Appendix: Terminal currents from carrier velocities (the Ramo–Shockley estimator)

A particle simulation or a deterministic solution of the Boltzmann equation yields carrier positions and velocities, or their distribution. This appendix derives the terminal currents from these quantities, for any number of electrodes and for time-dependent voltages. It then applies the result to the gate current of a three-terminal silicon MOSFET model.

1. Premises and conventions

The device occupies a region Ω. Its boundary consists of the electrode surfaces S_1, …, S_N and a remaining part S_0. The unit vector ν points out of Ω. On an electrode, n = −ν points from the metal into the device. SI units are used.

(a) The field is quasi-static, E = −∇φ, and obeys Gauss's law ∇·(εE) = ρ. The permittivity ε(r) is a positive scalar that depends on neither time nor field. It may jump at material interfaces.

(b) The charge density ρ contains mobile and fixed charge. The current density J of all moving charge satisfies ∂ρ/∂t + ∇·J = 0. A surface charge is represented as a thin layer of volume charge.

(c) Electrodes are ideal conductors whose surface charge lies on the side facing Ω. The potential on S_k is V_k(t) + b_k, where V_k is the applied voltage and the constant b_k contains the built-in offset of the contact.

(d) On S_0 the normal components of εE and of J vanish.

(e) The terminal current I_j is positive when it flows from the external circuit into electrode j.

For each electrode j, a weighting potential φ_j is defined by

∇·(ε∇φ_j) = 0 in Ω,
φ_j = 1 on S_j, φ_j = 0 on every other electrode,
ε ν·∇φ_j = 0 on S_0. (1)

The weighting field is E_j = −∇φ_j. Since φ_j is a pure number, E_j has the unit of an inverse length; it is the field per volt applied to electrode j. All mobile and fixed charge is absent from problem (1), while the permittivity of every material is retained.

2. The terminal current as a surface integral

By Gauss's law, the charge on electrode j is Q_j = ∫ εE·n dS over S_j. This charge grows by the current from the circuit and decreases by the particle current that leaves the metal for the device:

dQ_j/dt = I_j − ∫ J·n dS over S_j.

Therefore

I_j = ∫ J_t·n dS over S_j, with J_t = J + ε ∂E/∂t. (2)

The time derivative of Gauss's law gives ∇·(ε ∂E/∂t) = ∂ρ/∂t = −∇·J. Hence ∇·J_t = 0. Premise (d) makes the normal component of J_t vanish on S_0.

3. From the surface to the volume

Consider the integral of φ_j J_t·ν over the whole boundary. The factor φ_j selects electrode j, and S_0 contributes nothing. Because ν = −n, the integral equals −I_j. The divergence theorem turns the same integral into

∫ ∇·(φ_j J_t) dV = ∫ ∇φ_j·J_t dV = −∫ E_j·J_t dV,

where ∇·J_t = 0 was used. If ε jumps at an interface, the theorem is applied on each side. The interface terms cancel, since φ_j and the normal component of J_t are continuous there. It follows that

I_j = ∫ E_j·J dV + ∫ ε E_j·∂E/∂t dV. (3)

4. The displacement term

The second integral in (3) still contains the field of all the charges. To remove it, write both fields as gradients and integrate by parts:

∫ ε E_j·∂E/∂t dV = ∫ ε ∇φ_j·∇(∂φ/∂t) dV
= ∫ (∂φ/∂t) ε ν·∇φ_j dS − ∫ (∂φ/∂t) ∇·(ε∇φ_j) dV.

The last integral vanishes by (1). At material interfaces the terms from the two sides cancel, because ∂φ/∂t and the normal component of ε∇φ_j are continuous. In the surface integral S_0 drops out, again by (1). On S_k, ∂φ/∂t equals dV_k/dt, since b_k is constant. Define

C_jk = ∫ ε ν·∇φ_j dS over S_k. (4)

This is the charge on electrode k per volt on electrode j, with the other electrodes at zero and no charge in Ω. Then

∫ ε E_j·∂E/∂t dV = Σ_k C_jk dV_k/dt. (5)

Replacing ∂φ/∂t by φ_k in the same integration by parts gives C_jk = ∫ ε ∇φ_j·∇φ_k dV. The matrix is therefore symmetric, C_jk = C_kj, which is Green's reciprocity for the electrodes.

Equations (3) and (5) give

I_j = ∫ E_j·J dV + Σ_k C_jk dV_k/dt. (6)

The displacement current caused by moving carriers is contained in the first term, through the weighting field. The second term contains the voltage rates alone.

5. The particle estimator

Let particle i carry charge q_i, including its statistical weight if it represents several carriers, and let it move with velocity v_i. Give it a rigid charge cloud q_i w(r − r_i), where w is smooth and its volume integral is 1. The cloud contributes q_i v_i w(r − r_i) to J. This satisfies the continuity equation, because the time derivative of w(r − r_i) is −v_i·∇w.

Insert this J into (6) and let the cloud radius tend to zero. At a point where E_j is continuous, the average of E_j over the cloud tends to E_j(r_i). The result is

I_j = Σ_i q_i v_i·E_j(r_i) + Σ_k C_jk dV_k/dt. (7)

This is the Ramo–Shockley estimator. Fixed charges have v_i = 0 and do not enter the first sum. They affect the current through the carrier motion, which follows the actual field E and not E_j.

A particle that crosses a contact needs no extra term. The crossing of its cloud takes a time proportional to the cloud radius. Where E_j is bounded, the charge supplied through terminal j during the crossing tends to zero with that radius.

For a distribution function f(r, k, t) normalised so that ∫ f d³k is the carrier density, the mean current density of carriers of charge q is J = q ∫ v(k) f d³k. Inserting it into (6) gives the mean terminal current in a deterministic solution. Averaging (7) over particle ensembles leads to the same expression, because E_j does not depend on the particle configuration.

6. Time steps and current conservation

Along a particle path, v_i·E_j(r_i) = −dφ_j(r_i)/dt. Integrating (7) over a time step Δt, with constant C_jk, gives the average current

⟨I_j⟩ = −(1/Δt) Σ_i q_i Δφ_j,i + (1/Δt) Σ_k C_jk ΔV_k. (8)

Here Δφ_j,i is the weighting potential at the end of the path within the step minus that at its start. For a particle injected or absorbed during the step, the path starts or ends on the contact, where φ_j is 1 or 0. A carrier that travels from source to drain starts and ends at φ_G = 0 for the gate G. At fixed voltages, its complete passage supplies no net charge through the gate terminal.

The sum Σ_j φ_j equals 1 on all electrodes and has zero normal derivative on S_0. The constant 1 solves this boundary-value problem, whose solution is unique when at least one electrode is present. Thus Σ_j E_j = 0 and, by (4) and the symmetry of C_jk, Σ_j C_jk = 0. Equation (7) then yields Σ_j I_j = 0 at each instant.

7. Planar two-terminal device

Let electrode 1 lie at x = 0 and electrode 2 at x = L, with area A, uniform permittivity and side walls of type S_0. Problem (1) has the solution φ_1 = 1 − x/L, so E_1 points along +x and has magnitude 1/L. With C_11 = εA/L = −C_12, equation (7) becomes

I_1 = (1/L) Σ_i q_i v_x,i + (εA/L) d(V_1 − V_2)/dt. (9)

At fixed bias, I_1 = (1/L) Σ_i q_i v_x,i. If ε varies with x, (1) makes εE_1 constant, and φ_1 must fall by 1 across the device. The factor 1/L at position x is then replaced by 1/[ε(x) ∫ dx′/ε(x′)], with the integral running from 0 to L, and εA/L by A/∫ dx′/ε(x′).

8. Three-terminal MOSFET model

The model transistor has a silicon film of thickness a, length L and width W, with source contact at x = 0 and drain contact at x = L. A gate insulator of thickness d separates the film from the gate. The lower film face is of type S_0. Two further premises reduce the problem to one dimension: the potential φ(x, t) does not vary across the film thickness or width, and the insulator field is perpendicular to the film. No particles cross the insulator.

Let ε_s and ε_i be the relative permittivities of film and insulator, and set P = ε_s ε_0 a and C = ε_i ε_0/d. Let σ be the film charge per area and K the particle current per width, positive along +x. The constant gate offset is absorbed in V_G. Gauss's law for a slice of the film gives

P ∂²φ/∂x² + C(V_G − φ) = −σ, and ∂σ/∂t = −∂K/∂x. (10)

The weighting potential of the gate follows from V_G = 1, σ = 0 and φ = 0 at both ends:

φ_G = 1 − cosh[(x − L/2)/λ] / cosh[L/(2λ)], λ = √(P/C). (11)

The gate charge is WC ∫ (V_G − φ) dx. Its value for the charge-free problem is the capacitance

C_GG = WC ∫ (1 − φ_G) dx = 2λWC tanh[L/(2λ)]. (12)

The estimator also holds within this reduced model, as a direct calculation shows. Source and drain voltages are fixed, so ∂φ/∂t and φ_G both vanish at the ends. Using C = Cφ_G − P d²φ_G/dx² and two integrations by parts,

∫ C ∂φ/∂t dx = ∫ φ_G (C ∂φ/∂t − P ∂³φ/∂x²∂t) dx = ∫ φ_G (C dV_G/dt + ∂σ/∂t) dx.

Subtract this from CL dV_G/dt, multiply by W, replace ∂σ/∂t by −∂K/∂x and integrate by parts once more. With E_G = −dφ_G/dx,

I_G = W ∫ K E_G dx + C_GG dV_G/dt. (13)

The first term is the mean of Σ_i q_i v_x,i E_G(x_i), in agreement with (7).

9. Gate current under a sinusoidal gate voltage

The steady state is uniform and field-free, with zero drain–source voltage. A small gate voltage Re[v exp(iωt)] is added, with real v. As a model premise, the response of the carriers is the drift current K = −g dφ/dx, with constant sheet conductance g = e n μ, where e is the elementary charge, n the electron density per area and μ the mobility. Diffusion is left out of this model. From here on, φ, σ, K and I_G denote complex amplitudes of the response.

The continuity equation gives iωσ = g d²φ/dx². Eliminating σ from (10) leads to

(g + iωP) d²φ/dx² = iωC(φ − v).

With φ = 0 at both ends,

φ = v {1 − cosh[κ(x − L/2)] / cosh(κL/2)}, κ² = iωC/(g + iωP). (14)

The root with positive real part is taken; since (14) is even in κ, this choice does not affect φ. The particle part of (13) is

I_p = Wg ∫ (dφ/dx)(dφ_G/dx) dx.

For h = L/2 and p = 1/λ, the required integral is

∫ sinh(κu) sinh(pu) du from −h to h = 2[κ cosh(κh) sinh(ph) − p sinh(κh) cosh(ph)]/(κ² − p²).

The definitions of κ and p give gκp/(κ² − p²) = −iωC/(κp). Hence

I_p = 2iωWCv [tanh(κh)/κ − λ tanh(h/λ)]. (15)

The capacitive part is I_c = iωC_GG v = 2iωWCv λ tanh(h/λ). Their sum is

I_G = 2iωWCv tanh(κL/2)/κ. (16)

The time derivative of the gate charge, iωWC ∫ (v − φ) dx with φ from (14), gives the same expression.

10. Numerical illustration

The film permittivity is that of silicon, ε_s = 11.7 at 300 K (compiled value, Ioffe Institute). The other model parameters are assumed: ε_i = 3.9, a = 5 nm, d = 2 nm, L = 1000 nm, W = 1000 nm, n = 5 × 10¹² cm⁻² and μ = 300 cm²/(V s). The gate voltage has amplitude v = 0.01 V and frequency ω/(2π) = 10 GHz.

These values give λ = 5.48 nm, a sheet conductance g = 2.40 × 10⁻⁴ A/V and a charge-free gate capacitance C_GG = 1.89 × 10⁻¹⁶ F. The insulator capacitance WLC is 1.73 × 10⁻¹⁴ F.

The two parts of the estimator and their sum have the following complex amplitudes.

Particle part I_p: real part 3.38 × 10⁻⁶ A, imaginary part 9.21 × 10⁻⁶ A.
Capacitive part I_c: real part 0, imaginary part 1.19 × 10⁻⁷ A.
Gate current I_G: real part 3.38 × 10⁻⁶ A, imaginary part 9.32 × 10⁻⁶ A.

The gate current has magnitude 9.92 × 10⁻⁶ A and leads the gate voltage by 70.0 degrees. The magnitude of the capacitive part is 1.20 percent of that of the total. In this model the carrier motion, weighted by E_G, therefore supplies most of the gate current, although no carrier crosses the insulator.

The current amplitude is plotted against the frequency ω/(2π) for the gate current I_G, split into real and imaginary parts, and for the imaginary capacitive part I_c, with v = 0.01 V, L = 1000 nm and all other parameters held at the values above. At low frequency the gate current is mainly imaginary, while towards the upper end of the range its real and imaginary parts nearly coincide. Both remain above the capacitive part throughout the range shown.

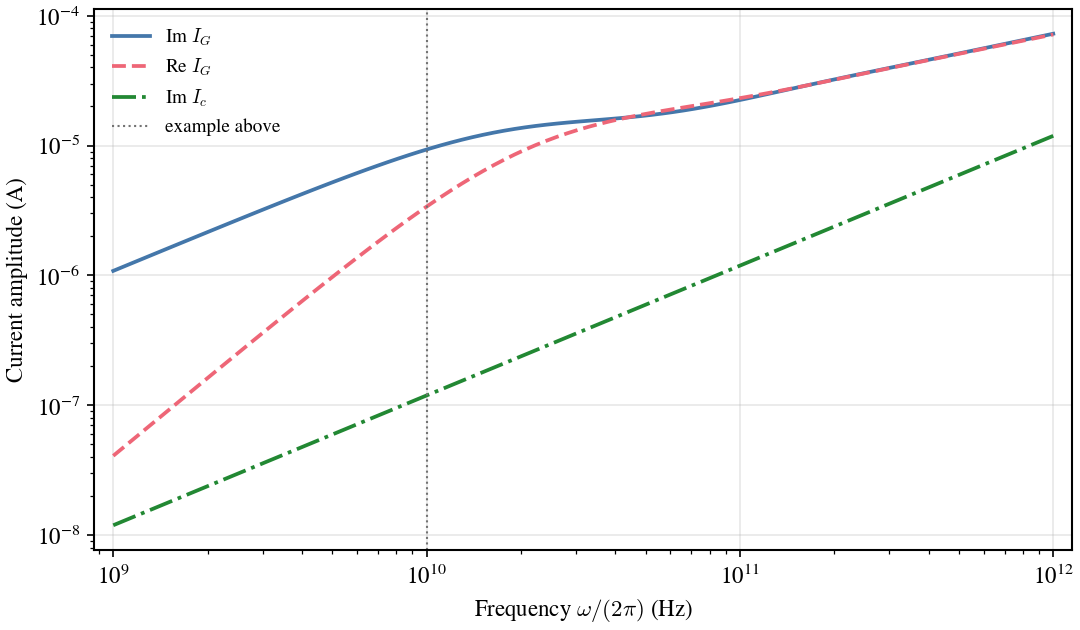

